Two silicon wafers are warmed from 23 °C by a plate held at 110 °C, each resting on small spacers that leave a thin air gap beneath it. Their gaps differ by 10 µm, so one warms faster. Each curve shows how far the faster wafer of a pair is ahead. Which pair would you choose: the one near 50 µm or the one near 100 µm?

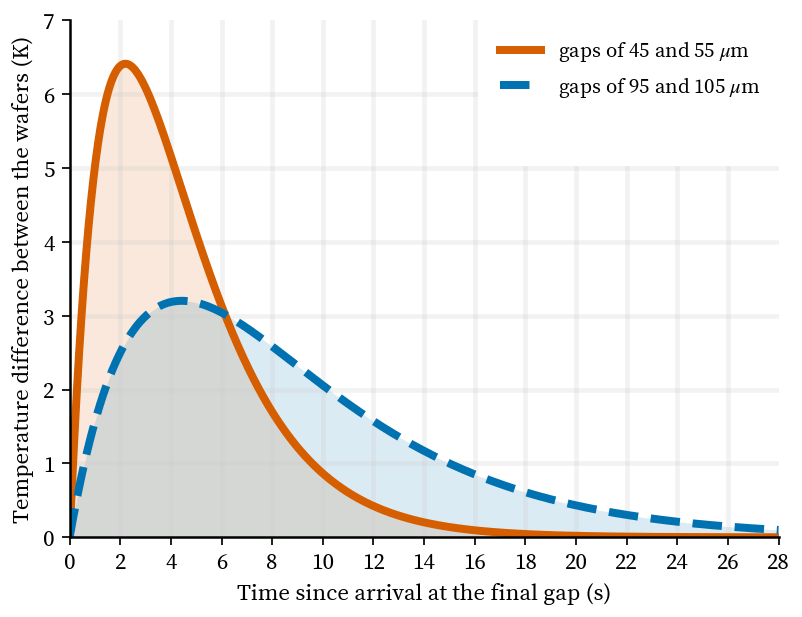

**1. Start with the ends.** Both curves begin at zero because the wafers start equally cold. They return towards zero because both wafers approach the plate temperature. That holds in this model, where heat travels only by conduction through the air; heat lost from the top would leave a lasting difference. A low curve therefore means "equally warm", not "hot".

**2. Read the peaks.** Each wafer's lag behind the plate shrinks exponentially, with a time constant $\tau$ proportional to its gap. For a small mismatch, the peak comes at about the $\tau$ of the middle gap, and its height is roughly

$$\frac{87\ \mathrm{K}}{e}\times\frac{\text{gap difference}}{\text{middle gap}}.$$

For the dashed curve this gives $32\ \mathrm{K}\times0.10=3.2\ \mathrm{K}$. Work out the solid curve in the same way and check it against the axis. If the wafers must never drift far apart, choose the wide gaps.

**3. Find the crossing.** Here the ranking flips. Read its time from the horizontal axis: for any later moment on the plot, the narrow gaps give the better match. Now lay a ruler along the 1 K line. On the way down, the solid curve passes below it roughly 5 s before the dashed one. If the wafers only need to agree once warm-up is nearly over, choose the narrow gaps.

**4. Compare the areas.** Height multiplied by time gives kelvin-seconds, the difference added up over the whole warm-up. One full grid cell is $2\ \mathrm{s}\times1\ \mathrm{K}=2\ \mathrm{K\,s}$. Count the cells in the pale orange patch, where only the solid curve's shading lies, then those in the pale blue patch. You should get about seven each time. The grey region is common to both curves, so their total areas match too.

This is no accident. A single wafer's lag, added up over time, is $87\ \mathrm{K}\times\tau$. The area under a difference curve is therefore 87 K times the difference between two time constants. Since $\tau$ grows by 4.44 s per 100 µm of gap, an extra 10 µm always adds 0.444 s:

$$87\ \mathrm{K}\times0.444\ \mathrm{s}\approx39\ \mathrm{K\,s}.$$

The middle gap has dropped out. Moving the wafers closer to the plate squeezes the same total mismatch into a shorter, taller pulse.

**5. Match the choice to the job.**

| What matters | Choose |
|---|---|
| Smallest peak difference | wide gaps |
| Close agreement soonest after the peak | narrow gaps |
| Smallest difference summed over time | either |

For other curves of this type, take the same three readings: peak, crossing and area. Each answers a different question.